A plot that tests a functional against a bound needs two scales: how much of the density breaks the local condition, and how far the functional lies from exact exchange. Here a fully polarized two-electron density is divided equally among $M$ distant lumps, a test density rather than a model of matter.

**Start with the weight in (a).** $F_x$ is the enhancement over LDA exchange, evaluated at the doubled density as spin scaling requires. Above 1.804, the local exchange energy density passes the Lieb-Oxford limit $-Cn^{4/3}$. For revPBE this happens outside each solid circle. The fraction of $\int n^{4/3}d^3r$ beyond radius $R$ is $e^{-x}(1+x+x^2/2)$, with $x=8R/3$ ($R$ in bohr). For the outermost circle that is below 1%: the local excess exists, but is negligible in the integral.

**Then move the circle.** Diluting the lumps raises the reduced gradient as $M^{1/3}$, so the radius shrinks as $-\tfrac12\ln M$. Going from the $M=300$ circle, at about 0.7 bohr, out to the dashed one at 1.0 requires $M\approx300\,e^{-0.6}\approx165$. Locate this $M$ in (b) and compare the revPBE curve with the dotted line.

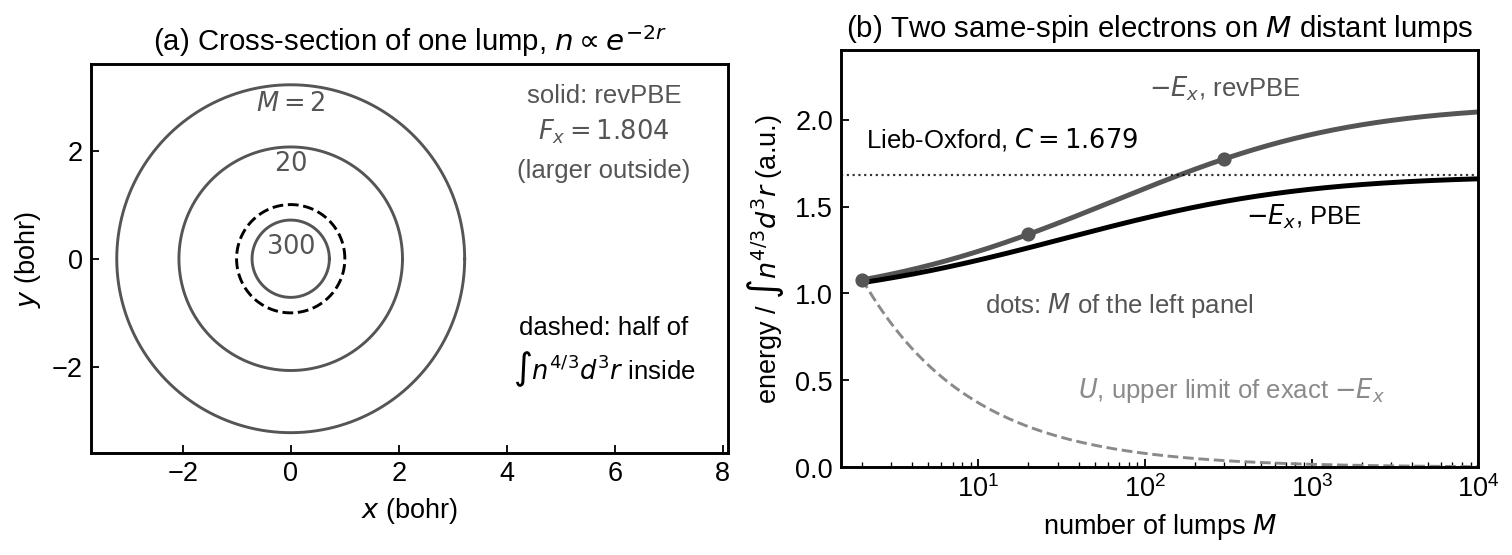

The integrated bound fails close to the point where half the weight lies outside. This is no general rule: the excess outside must outweigh the shortfall inside, and here the two nearly balance at equal weights.

**Finally, measure from the dashed curve in (b).** The electron repulsion cannot be negative, so exact $-E_x$ cannot exceed the Hartree energy $U$. At the left edge, all three curves nearly meet. From there the plotted $U$ ratio falls as $M^{-2/3}$, hence by a factor $150^{2/3}\approx28$ at $M=300$, to about 0.04. Compare three vertical distances at that $M$:

- revPBE to the dotted line: about 0.1
- revPBE to PBE: about 0.25
- PBE to the dashed curve: about 1.5

The violation is thus the smallest of the three. For dilute lumps, the error shared by both functionals dwarfs the difference that decides which one passes the test.